# Large-sample error of a Weibull percentile, with the median life of SiON capacitors

## Problem

Identical capacitors are stressed under identical, constant conditions until every one has broken down. From the $n$ lifetimes, the shape and the scale of a Weibull law are estimated by maximum likelihood.

(a) Find the asymptotic variance of the estimate of $\ln t_p$, where $t_p$ is the time by which a fraction $p$ of devices has failed. The devices in question have $R$ times the area of the test capacitors.

(b) Evaluate the error of the median life of the test capacitors themselves for $n=$ 20.

## Premises and conventions

1. The lifetimes $T_1,\dots,T_n$ are independent, and none is censored. Each has the survival probability
$$P(T>t)=\exp\!\left[-(t/\eta)^b\right],\qquad \eta>0,\; b>0 .$$
Both $\eta$ and $b$ are unknown.
2. Breakdown sites form a Poisson process, uniform over the area, and the first site to break down ends the life. A device of $R$ times the test area therefore survives with probability $P(T>t)^R$. The ratio $R>0$ is known.
3. Logarithms are natural, and times inside them are divided by a fixed time unit. Euler's constant is $\gamma$, about 0.5772.
4. "Asymptotic variance" means the variance of the limiting normal law of $\sqrt n\,(\text{estimate}-\text{true value})$, divided by $n$.

Define $Y=\ln T$, $\mu=\ln\eta$, $s=1/b$ and
$$w=\ln[-\ln(1-p)],\qquad 0<p<1 .$$

## Solution to (a)

### Step 1. The percentile is linear in $\mu$ and $s$

By premise 2, $t_p$ satisfies $1-p=\exp[-R(t_p/\eta)^b]$. Taking logarithms gives $(t_p/\eta)^b=-\ln(1-p)/R$. A second logarithm gives
$$\ln t_p=\mu+s\,w_R,\qquad w_R=w-\ln R. \tag{1}$$
The maximum likelihood estimate of a function of the parameters is that function of their estimates, so $\ln\hat t_p=\hat\mu+\hat s\,w_R$.

### Step 2. The likelihood has one stationary point, its maximum

With $z=(y-\mu)/s$, the survival probability of $Y$ is $\exp(-e^{z})$. Differentiation gives the log-density
$$\ell=-\ln s+z-e^{z}. \tag{2}$$
For the sample, with $b=1/s$ and $z_i=b(y_i-\mu)$, the log-likelihood is $n\ln b+\sum z_i-\sum e^{z_i}$. At fixed $b$ it is strictly concave in $\mu$, and its maximum satisfies
$$\sum_i e^{z_i}=n,\qquad\text{that is}\qquad b\mu=\ln\Big(\frac1n\sum_i e^{by_i}\Big).$$
Inserting this leaves a function of $b$ alone:
$$n\ln b+b\sum_i y_i-n\ln\Big(\frac1n\sum_i e^{by_i}\Big)-n .$$
Its derivative, divided by $n$, is
$$\frac1b+\bar y-\frac{\sum_i y_ie^{by_i}}{\sum_i e^{by_i}} .$$
The last fraction is a weighted mean of the $y_i$. Its derivative with respect to $b$ is the corresponding weighted variance, which is not negative. The whole expression therefore decreases strictly with $b$. It tends to $+\infty$ as $b\to0$ and to $\bar y-\max_i y_i$ as $b\to\infty$. The latter is negative unless all lifetimes coincide, which has probability zero for $n\ge2$. There is thus one root, and it is the global maximum.

### Step 3. Asymptotic normality applies

Cramér's theorem is used in the following form. Suppose that

- the parameters are identifiable and the true point is interior;
- the density may be differentiated twice under the integral;
- the third derivatives of $\ell$ are bounded near the true point by a function of finite mean;
- the information matrix $J=-E[\nabla\nabla\ell]$ per observation is finite and positive definite.

Then, with probability tending to one, the likelihood equations have a consistent root, and for it $\sqrt n\,(\hat\theta-\theta)$ tends to a normal law with mean zero and covariance $J^{-1}$. Here $\theta=(\mu,s)$.

The conditions hold:

- **Identifiability.** The quantity $\ln[-\ln P(Y>y)]=(y-\mu)/s$ is a straight line in $y$, which fixes $s$ and $\mu$. The parameter region $s>0$ is open.
- **Differentiation under the integral.** For parameters in a small closed neighbourhood of the true point, the density and its first two derivatives are sums of powers of $z$ and $e^z$ times $\exp(z-e^z)$. They fall exponentially as $y\to-\infty$ and faster than any exponential as $y\to+\infty$, uniformly in the neighbourhood. They have an integrable bound.
- **Third derivatives.** Let $U=e^{z}$ at the true parameters. At neighbouring parameters, $z$ is a linear function of $\ln U$, and $e^z$ is a constant times a power of $U$ whose exponent is close to 1. The third derivatives are therefore bounded by $C(1+|\ln U|^3)(1+U^2)$. This has a finite mean, because $P(U>u)=P(z>\ln u)=e^{-u}$, so $U$ has the unit exponential law.
- **Information matrix.** Step 4 computes it and shows that it is positive definite.

By Step 2, the consistent root is the maximum likelihood estimate.

### Step 4. The information matrix

From $\partial z/\partial\mu=-1/s$ and $\partial z/\partial s=-z/s$, equation (2) gives
$$\frac{\partial\ell}{\partial\mu}=\frac{e^z-1}{s},\qquad
\frac{\partial\ell}{\partial s}=\frac{z(e^z-1)-1}{s}. \tag{3}$$
A second differentiation gives
$$-s^2\frac{\partial^2\ell}{\partial\mu^2}=e^z,\qquad
-s^2\frac{\partial^2\ell}{\partial\mu\,\partial s}=e^z-1+ze^z,$$
$$-s^2\frac{\partial^2\ell}{\partial s^2}=2z(e^z-1)-1+z^2e^z .$$

The means follow from the gamma function. Since $U=e^z$ is unit exponential,
$$E[U^a(\ln U)^k]=\int_0^\infty u^a(\ln u)^ke^{-u}\,du=\Gamma^{(k)}(a+1).$$
The values at 1 are $\Gamma'(1)=-\gamma$ and $\Gamma''(1)=\gamma^2+\pi^2/6$. Differentiating $\Gamma(x+1)=x\Gamma(x)$ once and twice, and setting $x=1$, gives
$$\Gamma'(2)=\Gamma(1)+\Gamma'(1)=1-\gamma,$$
$$\Gamma''(2)=2\Gamma'(1)+\Gamma''(1)=\frac{\pi^2}{6}+\gamma^2-2\gamma .$$
Hence
$$E[e^z]=1,\qquad E[ze^z]=1-\gamma,\qquad E[z(e^z-1)]=(1-\gamma)-(-\gamma)=1 .$$
The three entries of $s^2J$ are therefore
$$E[e^z]=1,\qquad E[e^z-1+ze^z]=1-\gamma,$$
$$2-1+\Gamma''(2)=\frac{\pi^2}{6}+(1-\gamma)^2 .$$
In matrix form,
$$J=\frac1{s^2}\begin{pmatrix}1&1-\gamma\\[2pt]1-\gamma&\dfrac{\pi^2}{6}+(1-\gamma)^2\end{pmatrix}. \tag{4}$$
The determinant of the matrix after the prefactor is $\pi^2/6$, and its upper left entry is 1. Both are positive, so $J$ is positive definite.

### Step 5. Inversion and projection on the percentile

The inverse of (4) is
$$J^{-1}=\frac{6s^2}{\pi^2}\begin{pmatrix}\dfrac{\pi^2}{6}+(1-\gamma)^2&-(1-\gamma)\\[2pt]-(1-\gamma)&1\end{pmatrix}.$$
By (1), the error of $\ln\hat t_p$ is the linear combination of the errors of $\hat\mu$ and $\hat s$ with coefficients $(1,w_R)$. Its asymptotic variance is
$$\frac1n\,(1,\,w_R)\,J^{-1}\begin{pmatrix}1\\w_R\end{pmatrix}
=\frac{s^2}{n}\left\{1+\frac6{\pi^2}\left[(1-\gamma)^2-2(1-\gamma)w_R+w_R^2\right]\right\}.$$
The square bracket is $(w_R-1+\gamma)^2$. With $s=1/b$,
$$\boxed{\;\operatorname{avar}(\ln\hat t_p)=\frac{1}{n b^2}\left[1+\frac{6}{\pi^2}\,(w-\ln R-1+\gamma)^2\right]\;} \tag{5}$$

### Step 6. The part due to the unknown shape

If $b$ were known, $\mu$ would be the one unknown. Its information per observation is $1/s^2$, and $s\,w_R$ would carry no error. The asymptotic variance would then be $1/(nb^2)$. The second term in (5) is thus the price of estimating the shape as well. It vanishes at $w_R=1-\gamma$ and grows quadratically with the distance of $w_R$ from that point.

The plot below shows the square root of (5), multiplied by $b\sqrt n$, against the failed fraction $p$ for the area ratios $R=1$, 10 and 100. For $R=1$ the curve touches the level for a known shape at $p=$ 0.783. Towards early percentiles the error rises well above that level, and a larger device area raises it further.

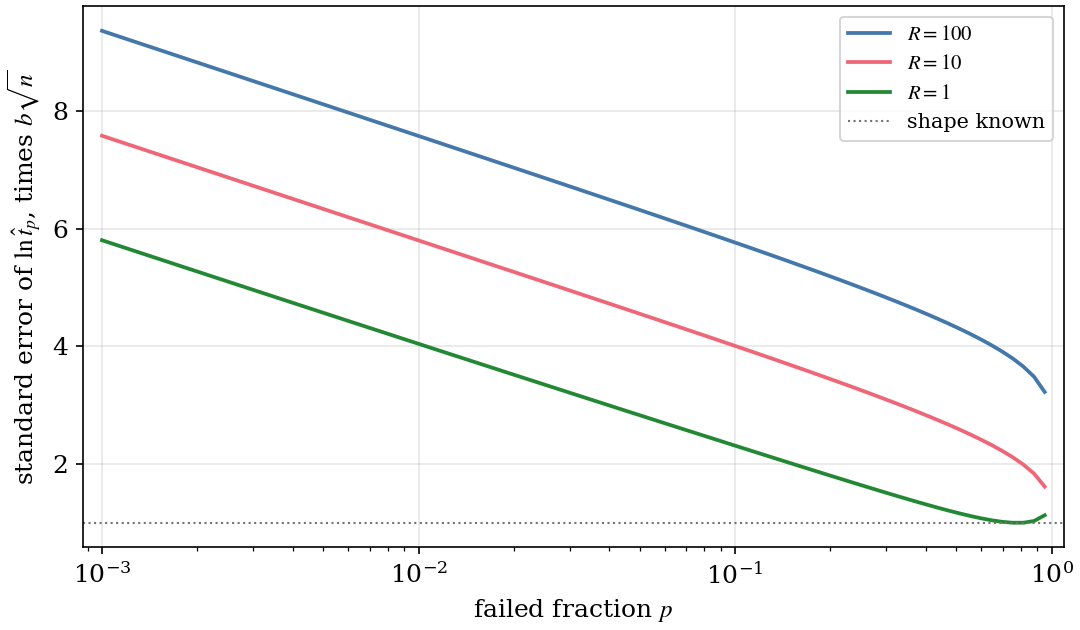

## Solution to (b)

The median of the test capacitors has $p=1/2$ and $R=1$, so $w_R=\ln(\ln 2)$, which is −0.367. Equation (5) becomes
$$\operatorname{avar}(\ln\hat t_{1/2})=\frac1{nb^2}\left[1+\frac6{\pi^2}\,(\ln\ln2-1+\gamma)^2\right].$$
The bracket equals 1.379, whatever the values of $n$, $b$ and $\eta$.

Take a model set of 20 SiON capacitors, all stressed to breakdown, with an assumed fitted shape $\hat b=$ 1.5 and an assumed fitted scale $\hat\eta=$ 2000 s. The estimated median life is
$$\hat t_{1/2}=\hat\eta\,(\ln2)^{1/\hat b},$$
which is 1570 s.

Since $\hat b$ is consistent, Slutsky's theorem allows it to replace $b$ in the standard error without changing the limiting normal law. The standard error of $\ln\hat t_{1/2}$ is then
$$\mathrm{SE}=\frac{1}{\hat b\sqrt n}\left[1+\frac6{\pi^2}(\ln\ln2-1+\gamma)^2\right]^{1/2},$$
which is 0.175. With the shape known and equal to the same value, it would be 0.149.

For a two-sided interval of limiting confidence level 0.95, the normal quantile $q$ solves $\operatorname{erf}(q/\sqrt2)=$ 0.95, so $q$ is 1.96. The limits are
$$\hat t_{1/2}\,e^{-q\,\mathrm{SE}}\quad\text{and}\quad \hat t_{1/2}\,e^{+q\,\mathrm{SE}} .$$

| Quantity | Value |
|---|---|
| Asymptotic variance of $\ln\hat t_{1/2}$ | 0.0306 |
| Standard error of $\ln\hat t_{1/2}$ | 0.175 |
| Factor $e^{q\,\mathrm{SE}}$ | 1.41 |
| Lower limit of the median life | 1110 s |
| Estimated median life | 1570 s |
| Upper limit of the median life | 2210 s |

**Answer.** For this model set, the large-sample formula gives a median life of 1570 s, uncertain by a factor of 1.41 either way at the confidence level 0.95.